# Appendix: Ground-state energy and double occupancy of the half-filled Hubbard chain

## A.1 Model, conventions and result

A chain of hydrogen atoms with uniform bond length $R$ is modelled by one orthonormal orbital per atom on a ring of $L$ sites. Electrons hop between neighbours with amplitude $t>0$, and two electrons on the same atom repel with energy $U>0$:

$$
H(U)=-t\sum_{j,s}\left(c^\dagger_{js}c_{j+1,s}+c^\dagger_{j+1,s}c_{js}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}. \tag{A1}
$$

The orbital energy is the zero of energy. The neutral chain has $L$ electrons, which is half filling. We take $L=2M$ with $M$ odd, and $M$ electrons of each spin. This sector contains one member of every spin multiplet, and hence the ground state, of energy $E_0$. Let $e$ be the limit of $E_0/L$ as $L\to\infty$, let $d$ be the limit of the ground-state expectation value of $n_{j\uparrow}n_{j\downarrow}$, and put $u=U/4t$. With $J_0$ and $J_1$ the Bessel functions of the first kind, the results to be derived are

$$
e=-4t\int_0^\infty\frac{J_0(w)J_1(w)}{w\left(1+e^{wU/2t}\right)}\,dw, \tag{A2}
$$

$$
d=\int_0^\infty\frac{J_0(w)J_1(w)}{1+\cosh(wU/2t)}\,dw. \tag{A3}
$$

By Lieb's theorem, the half-filled repulsive model on a connected bipartite lattice with equal sublattices has a nondegenerate ground state. The Hellmann–Feynman theorem then identifies $\partial E_0/\partial U$ with the mean number of doubly occupied sites. As a minimum of functions linear in $U$, the energy $E_0$ is concave in $U$. Derivatives of concave functions converge to the derivative of their limit wherever that limit is differentiable, so

$$
d=\frac{\partial e}{\partial U}=\frac1{4t}\frac{\partial e}{\partial u}. \tag{A4}
$$

For $u>0$ and positive integers $n$, define a scattering factor, its phase and a Lorentzian of unit area:

$$
S_n(x)=\frac{x+inu}{x-inu}=-e^{-i\theta_n(x)},\qquad \theta_n(x)=2\arctan\frac{x}{nu},
$$

$$
a_n(x)=\frac{\theta_n'(x)}{2\pi}=\frac1\pi\,\frac{nu}{x^2+n^2u^2}.
$$

A star denotes convolution on the real line, and $\langle f\rangle_k=\int_{-\pi}^{\pi}f\,dk/2\pi$ denotes an angular average. The substitution $k\to\pi-k$ preserves $\sin k$ and reverses $\cos k$, so for any continuous $f$

$$
\langle\cos k\;f(\sin k)\rangle_k=0. \tag{A5}
$$

Both derivations start from the Lieb–Wu equations of the nested Bethe ansatz for the periodic chain. An eigenstate is labelled by $L$ momenta $k_j$ and $M$ rapidities $\Lambda_\alpha$ that satisfy

$$
e^{ik_jL}=\prod_{\alpha=1}^{M}S_1(\sin k_j-\Lambda_\alpha), \tag{A6}
$$

$$
\prod_{j=1}^{L}S_1(\Lambda_\alpha-\sin k_j)=\prod_{\beta\ne\alpha}S_2(\Lambda_\alpha-\Lambda_\beta), \tag{A7}
$$

and its energy is $E=-2t\sum_j\cos k_j$. The equations for $H(-U)$ follow on replacing $u$ by $-u$, which turns each $S_n(x)$ into $1/S_n(x)=S_n(-x)$.

## A.2 First derivation: real momenta and Fourier transformation

### Root densities

The premise of this route is that the ground state of $H(U)$ has real $k_j$ and $\Lambda_\alpha$, placed symmetrically about zero and ordered like their quantum numbers. The logarithms of (A6) and (A7) are

$$
Lk_j+\sum_\alpha\theta_1(\sin k_j-\Lambda_\alpha)=2\pi I_j,
$$

$$
\sum_j\theta_1(\Lambda_\alpha-\sin k_j)-\sum_\beta\theta_2(\Lambda_\alpha-\Lambda_\beta)=2\pi I'_\alpha .
$$

Because $L$ is even and $M$ is odd, the $I_j$ are half-odd integers and the $I'_\alpha$ are integers.

Regard the left sides as functions of a continuous $k$ and $\Lambda$. The first runs from $-\pi L$ to $\pi L$ across the Brillouin zone, which leaves room for $L$ values of $I_j$. The second runs from $-\pi(L-M)=-\pi M$ to $\pi M$ along the real line, which leaves room for $M$ values of $I'_\alpha$. Every place is therefore occupied: as $L\to\infty$, the momenta fill $(-\pi,\pi)$ and the rapidities fill the real line.

Let $L\rho(k)\,dk$ and $L\sigma(\Lambda)\,d\Lambda$ count the roots in small intervals. Successive quantum numbers differ by one, so each density is the derivative of the corresponding left side divided by $2\pi L$. Replacing sums by integrals gives

$$
\rho(k)=\frac1{2\pi}+\cos k\;(a_1*\sigma)(\sin k), \tag{A8}
$$

$$
\sigma(\Lambda)+(a_2*\sigma)(\Lambda)=\int_{-\pi}^{\pi}a_1(\Lambda-\sin k)\,\rho(k)\,dk. \tag{A9}
$$

By (A5), the second term of (A8) integrates to zero, so $\int\rho\,dk=1$, as half filling requires. For the same reason that term drops out when (A8) is inserted in (A9). This leaves a closed equation for $\sigma$:

$$
\sigma+a_2*\sigma=\langle a_1(\Lambda-\sin k)\rangle_k. \tag{A10}
$$

### Solution

Use the convention $\hat f(w)=\int f(\Lambda)e^{-iw\Lambda}d\Lambda$, in which $\hat a_n=e^{-nu|w|}$. The integral representations of the Bessel functions are

$$
\langle\cos(w\sin k)\rangle_k=J_0(w),\qquad \langle\cos^2k\,\cos(w\sin k)\rangle_k=\frac{J_1(w)}{w}. \tag{A11}
$$

The corresponding averages of $\sin(w\sin k)$ vanish by parity. Equation (A10) becomes $\left(1+e^{-2u|w|}\right)\hat\sigma=J_0(w)e^{-u|w|}$, so that

$$
\hat\sigma(w)=\frac{J_0(w)}{2\cosh uw}.
$$

In particular $\hat\sigma(0)=1/2$, which agrees with $M/L=1/2$. The transform of $a_1*\sigma$ is $J_0(w)/(1+e^{2u|w|})$. It is even in $w$, and inverting it in (A8) gives

$$
\rho(k)=\frac1{2\pi}+\frac{\cos k}{\pi}\int_0^\infty\frac{J_0(w)\cos(w\sin k)}{1+e^{2uw}}\,dw. \tag{A12}
$$

### Energy and double occupancy

The energy per site is $e=-2t\int\rho(k)\cos k\,dk$. The constant term of (A12) contributes nothing. The remaining double integral converges absolutely, so the $k$ integral may be done first, and by (A11) it equals $2\pi J_1(w)/w$. Hence

$$
e=-\frac{2t}{\pi}\int_0^\infty\frac{J_0(w)}{1+e^{2uw}}\,\frac{2\pi J_1(w)}{w}\,dw,
$$

which is (A2), since $2u=U/2t$.

For $U>0$ the integrand and its derivative with respect to $U$ decay exponentially, so (A4) may be applied under the integral sign. With

$$
\frac{\partial}{\partial U}\,\frac{-4t}{w\left(1+e^{wU/2t}\right)}=\frac{2e^{wU/2t}}{\left(1+e^{wU/2t}\right)^2}=\frac1{1+\cosh(wU/2t)},
$$

the result is (A3).

## A.3 Second derivation: bound pairs and iteration in real space

### Mapping to the attractive chain

On a ring with even $L$, the substitution $c_{j\downarrow}\to(-1)^jc^\dagger_{j\downarrow}$, with the up-spin operators unchanged, is a unitary transformation. It sends $c^\dagger_{j\downarrow}c_{j+1,\downarrow}$ to $c^\dagger_{j+1,\downarrow}c_{j\downarrow}$ and so preserves the hopping term. It also sends $n_{j\downarrow}$ to $1-n_{j\downarrow}$, so that $H(U)$ becomes $H(-U)+U\sum_jn_{j\uparrow}$. The number of down spins changes from $M$ to $L-M=M$, and the sector maps onto itself. If $e_-$ is the ground-state energy per site of $H(-U)$ in this sector, then

$$
e=e_-+\frac U2. \tag{A13}
$$

For $H(-U)$, equation (A7) keeps its form, because both sides are inverted. Equation (A6) becomes

$$
e^{ik_jL}=\prod_\beta S_1(\Lambda_\beta-\sin k_j). \tag{A14}
$$

### Equations for the pairs

For $\operatorname{Im}k_j>0$ the left side of (A14) vanishes as $L\to\infty$, and for $\operatorname{Im}k_j<0$ it diverges. The premise of this route is that the ground state of $H(-U)$ consists of $M$ pairs of complex conjugate momenta $k_\alpha^\pm$, for which this behaviour is matched by a zero and a pole of one factor on the right:

$$
\sin k^\pm_\alpha=\Lambda_\alpha\pm iu,\qquad \operatorname{Im}k_\alpha^+>0.
$$

The centres $\Lambda_\alpha$ are taken to be real, distinct and ordered like their quantum numbers, and deviations from this pattern are taken to vanish as $L\to\infty$.

Since $\operatorname{Im}\sin k=\cos(\operatorname{Re}k)\sinh(\operatorname{Im}k)$, these conditions require $\cos(\operatorname{Re}k^\pm_\alpha)>0$. The momentum and energy of a pair are therefore, with principal branches,

$$
p(\Lambda)=2\operatorname{Re}\arcsin(\Lambda+iu),\qquad \varepsilon(\Lambda)=-4t\operatorname{Re}\sqrt{1-(\Lambda+iu)^2}. \tag{A15}
$$

The momentum $p$ runs from $-\pi$ to $\pi$ as $\Lambda$ runs along the real line.

Multiply the two equations (A14) for $k^+_\alpha$ and $k^-_\alpha$. The factors with $\beta\neq\alpha$ combine through

$$
S_1(x-iu)\,S_1(x+iu)=\frac{x}{x-2iu}\,\frac{x+2iu}{x}=S_2(x).
$$

The factors with $\beta=\alpha$ form the product of a zero and a pole,

$$
X_\alpha=S_1(\Lambda_\alpha-\sin k^+_\alpha)\,S_1(\Lambda_\alpha-\sin k^-_\alpha).
$$

Its value is fixed by (A7), whose left side combines in the same way into $X_\alpha\prod_{\beta\ne\alpha}S_2(\Lambda_\alpha-\Lambda_\beta)$. Comparison with the right side gives $X_\alpha=1$. The pairs thus obey

$$
e^{ip(\Lambda_\alpha)L}=\prod_{\beta\ne\alpha}S_2(\Lambda_\beta-\Lambda_\alpha),
$$

or, in logarithmic form,

$$
Lp(\Lambda_\alpha)-\sum_\beta\theta_2(\Lambda_\alpha-\Lambda_\beta)=2\pi K_\alpha .
$$

The $K_\alpha$ are integers because $M-1$ is even. The left side runs from $-\pi M$ to $\pi M$, so the $M$ pairs occupy all available places. Differentiation gives an equation for their density per site, $\tau(\Lambda)$, on the whole real line:

$$
\tau+a_2*\tau=\frac{p'(\Lambda)}{2\pi},\qquad e_-=\int\varepsilon(\Lambda)\,\tau(\Lambda)\,d\Lambda. \tag{A16}
$$

Integrating the first equation over $\Lambda$ gives $\int\tau\,d\Lambda=1/2$, which is one pair for every two sites.

### Solution by iteration

For $\operatorname{Im}z>0$ the residue theorem gives

$$
\left\langle\frac{i}{z-\sin k}\right\rangle_k=\frac1{\sqrt{1-z^2}},\qquad
\left\langle\frac{i\cos^2k}{z-\sin k}\right\rangle_k=\sqrt{1-z^2}+iz .
$$

The second formula follows from the first on writing $\cos^2k=1-z^2+(z-\sin k)(z+\sin k)$. Taking real parts at $z=\Lambda+iu$ turns (A15) into

$$
\frac{p'(\Lambda)}{2\pi}=\langle a_1(\Lambda-\sin q)\rangle_q,\qquad
\varepsilon(\Lambda)=-U-4\pi t\,\langle\cos^2k\;a_1(\Lambda-\sin k)\rangle_k. \tag{A17}
$$

The constant $-U$ contributes $-U/2$ to $e_-$ and cancels the constant in (A13). Hence

$$
e=-4\pi t\int\langle\cos^2k\;a_1(\Lambda-\sin k)\rangle_k\;\tau(\Lambda)\,d\Lambda. \tag{A18}
$$

The widths of Lorentzians add under convolution: $a_m*a_n=a_{m+n}$. Repeated substitution of (A16) into itself therefore yields

$$
\tau(\Lambda)=\sum_{n=1}^\infty(-1)^{n-1}\langle a_{2n-1}(\Lambda-\sin q)\rangle_q .
$$

The remainder after $n$ terms is $(-1)^na_{2n}*\tau$. Its magnitude is at most $1/(4\pi nu)$, because $a_{2n}\le1/(2\pi nu)$ and $\tau$ is a density of total weight $1/2$. The series thus converges uniformly and may be integrated term by term against the integrable weight in (A18). One more convolution gives

$$
e=-4t\sum_{n=1}^\infty(-1)^{n-1}T(2nu),\qquad
T(s)=\left\langle\frac{s\cos^2k}{s^2+(\sin k-\sin q)^2}\right\rangle_{k,q}. \tag{A19}
$$

### Energy and double occupancy

In $T$, the factor $\cos^2k$ may be replaced by $\tfrac12(\cos k+\cos q)^2$: the two squares contribute equally by symmetry, and the cross term vanishes by (A5). Put $k=A+B$ and $q=A-B$, which preserves averages over both angles, and write $b=2\cos A$. Then $\cos k+\cos q=b\cos B$ and $\sin k-\sin q=b\sin B$. The average over $B$ is

$$
\left\langle\frac{\cos^2B}{s^2+b^2\sin^2B}\right\rangle_B=\frac{\sqrt{s^2+b^2}-s}{s\,b^2},
$$

so that

$$
T(s)=\left\langle\sqrt{s^2/4+\cos^2A}\right\rangle_A-\frac s2
=\frac{\sqrt{s^2+4}}{\pi}\,\mathsf E\!\left(\frac4{s^2+4}\right)-\frac s2, \tag{A20}
$$

where $\mathsf E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\phi}\,d\phi$ is the complete elliptic integral of the second kind. The energy and, by (A4), the double occupancy are

$$
e=-4t\sum_{n=1}^\infty(-1)^{n-1}\left\langle\sqrt{n^2u^2+\cos^2A}-nu\right\rangle_A, \tag{A21}
$$

$$
d=\sum_{n=1}^\infty(-1)^{n-1}\,n\left\langle1-\frac{nu}{\sqrt{n^2u^2+\cos^2A}}\right\rangle_A. \tag{A22}
$$

Termwise differentiation is allowed because the $n$th term of (A22) has magnitude $1/(4nu^2)+O(n^{-3})$, so that the series converges uniformly for $u$ bounded away from zero.

To sum these series, insert $s/(s^2+x^2)=\int_0^\infty e^{-sw}\cos wx\,dw$ in (A19). The averages over $k$ and $q$ factorise into the two Bessel representations (A11):

$$
T(s)=\int_0^\infty\frac{J_0(w)J_1(w)}{w}\,e^{-sw}\,dw. \tag{A23}
$$

For $w>0$, the partial sums of $\sum_{n\ge1}(-1)^{n-1}e^{-2nuw}$ lie between 0 and 1 and tend to $1/(1+e^{2uw})$. Since $J_0J_1/w$ is absolutely integrable, dominated convergence turns (A21) into (A2). Their derivatives with respect to $U$, (A22) and (A3), are then equal as well.

## A.4 Weak and strong coupling

As $U\to0^+$, the factor $1/(1+e^{2uw})$ tends to $1/2$. Equations (A20) and (A23) give $\int_0^\infty J_0J_1\,dw/w=\langle|\cos A|\rangle_A=2/\pi$, so $e\to-4t/\pi$.

For the double occupancy, use $J_0J_1=-\tfrac12(J_0^2)'$, integrate (A3) by parts and put $x=2uw$:

$$
d=\frac14-\frac12\int_0^\infty J_0^2\!\left(\frac{x}{2u}\right)\frac{\sinh x}{(1+\cosh x)^2}\,dx .
$$

The weight multiplying $J_0^2$ is positive and has integral $1/2$, and $J_0^2<1$ at positive argument. It follows that $0<d<1/4$ for every $U>0$. As $u\to0^+$ the Bessel function tends to zero at each $x>0$, so $d\to1/4$, the product of the two spin occupancies.

For $u>1$, the square root in every term of (A21) has a convergent binomial expansion. With $\langle\cos^2A\rangle_A=1/2$ and $\langle\cos^4A\rangle_A=3/8$,

$$
T(2nu)=\frac1{4nu}-\frac{3}{64\,n^3u^3}+\dots
$$

The alternating sums of $1/n$ and $1/n^3$ are $\ln2$ and $\tfrac34\zeta(3)$, where $\zeta$ is the Riemann zeta function. Therefore

$$
e=-4\ln2\,\frac{t^2}{U}+9\zeta(3)\frac{t^4}{U^3}+\dots,\qquad
d=4\ln2\,\frac{t^2}{U^2}-27\zeta(3)\frac{t^4}{U^4}+\dots \tag{A24}
$$

To leading order, the interaction energy per site is $Ud=-e$ and the hopping energy per site is $e-Ud=2e$.

## A.5 Dependence on bond length

For the model hydrogen chain we assume a repulsion $U$ = 12 eV that is independent of $R$, and a hopping amplitude

$$
t(R)=t_0\,e^{-(R-R_0)/\ell},
$$

with the assumed parameters $t_0$ = 4 eV, $R_0$ = 1 Å and $\ell$ = 0.6 Å. The values below belong to this model, and $e$ is the energy of (A1), which contains no term for the repulsion of the protons.

In the column for (A21), the part $1/(4nu)$ of each term is summed to $\ln2/4u$, and the rest is summed term by term using (A20).

| $R$ (Å) | $t$ (eV) | $U/t$ | $e$ from (A2) (eV) | $e$ from (A21) (eV) | $-4\ln2\,t^2/U$ (eV) | $d$ from (A3) |
|---|---|---|---|---|---|---|
| 1.0 | 4 | 3 | −2.760 | −2.760 | −3.697 | 0.134 |
| 1.5 | 1.74 | 6.90 | −0.6483 | −0.6483 | −0.6982 | 0.0467 |
| 2.0 | 0.756 | 15.9 | −0.1299 | −0.1299 | −0.1319 | 0.0105 |
| 2.5 | 0.328 | 36.5 | −0.02484 | −0.02484 | −0.02491 | 0.00206 |
| 3.0 | 0.143 | 84.1 | −0.004702 | −0.004702 | −0.004705 | 3.91 × 10⁻⁴ |

The double occupancy is a function of $u$, and by the concavity of $e$ it cannot increase with $u$. Stretching the chain raises $u$, so $d$ cannot increase with $R$. By (A24), both $|e|$ and $d$ fall off as $e^{-2R/\ell}$ at large $R$. At the longest bond in the table, the leading term of (A24) gives the energy to better than one part in a thousand. At the shortest bond $u<1$, and the condition used for that expansion is not met.

The curve of $-e$ against $R$ steepens on a logarithmic scale as the chain is stretched, bending away from the weak-coupling limit $4t/\pi$ and joining the strong-coupling term $4\ln2\,t^2/U$ beyond $u=1$, which is reached at $R$ = 1.17 Å. It is drawn from (A2) with $U$ = 12 eV and the hopping $t(R)$ above, and it passes through the tabulated values of the series (A21). Both limiting forms overestimate $|e|$ throughout the range shown.

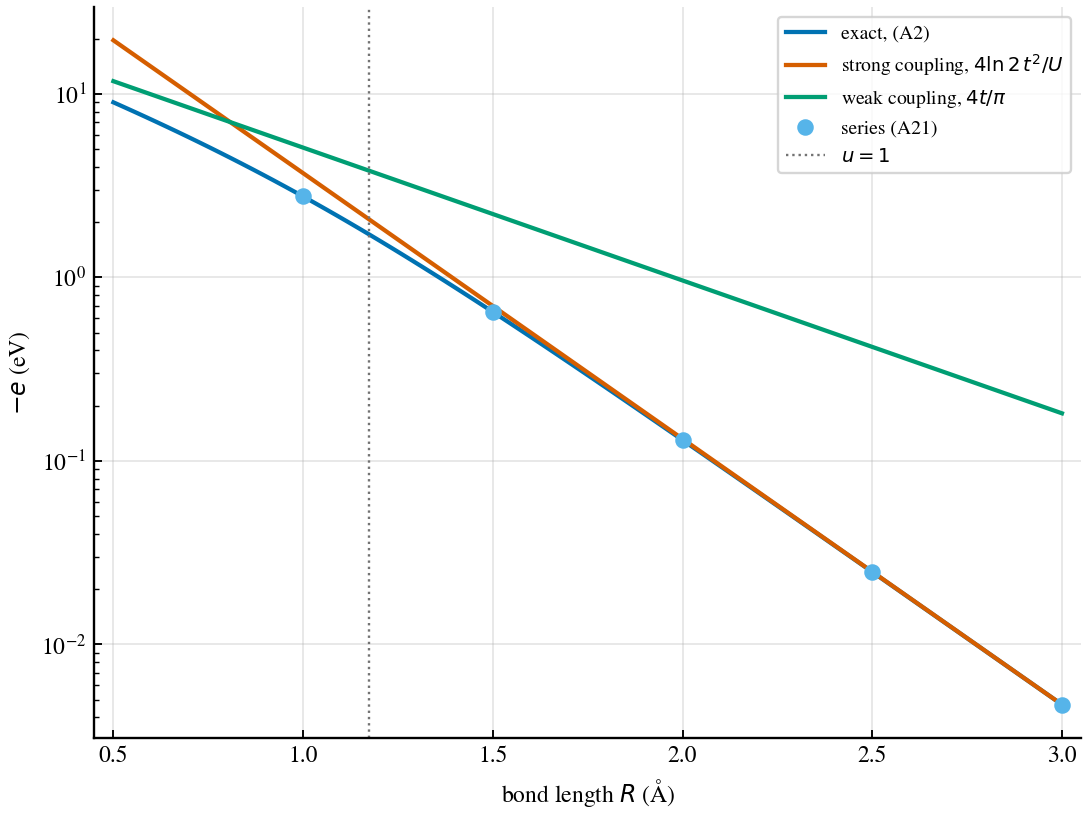

## A.6 What each route assumes

**Shared premises.** Both routes treat the Hamiltonian (A1) with $t>0$ and $U>0$, at zero temperature and with one electron per site. For the hydrogen chain this means fixed, equally spaced nuclei, one orbital per atom, hopping between nearest neighbours and interaction within an atom. Both take the Lieb–Wu equations as given. Both let $L\to\infty$ at fixed $U$, so the values at $U=0$ are limits taken afterwards. Both obtain $d$ from $e$ through (A4), which rests on the nondegenerate ground state and on concavity.

**First route.** The ground state of the repulsive chain is assumed to be the solution with real momenta and rapidities, symmetric about zero and ordered like their quantum numbers. The roots are assumed to condense into continuous densities. Half filling makes the momenta cover the whole zone, so that (A5) decouples the two integral equations. Equal spin populations make the rapidities cover the real line, so that Fourier transformation solves the equation that remains. No complex roots and no particle–hole transformation enter.

**Second route.** The transformation used to derive (A13) takes the ring to be bipartite (even $L$). The ground state of the attractive chain is assumed to consist of conjugate pairs whose deviations from $\sin k^\pm=\Lambda\pm iu$ vanish as $L\to\infty$; this is the string hypothesis for that state. The pair centres are assumed to be real, ordered like their quantum numbers and condensed into a continuous density. Nothing is assumed about the roots of the repulsive chain, and the series (A21) and (A22) are reached without Fourier transformation.

**Relation between the routes.** Equations (A10), (A16) and (A17) show that $\sigma$ and $\tau$ obey the same integral equation. Its integrable solution is unique because $1+\hat a_2$ has no zero, so $\tau=\sigma$. In the first route this function counts spin rapidities, which affect the energy through $\rho$. In the second it counts bound pairs, each with its own energy $\varepsilon$. Neither derivation uses the other's premise about the roots, and both lead to (A2) and (A3).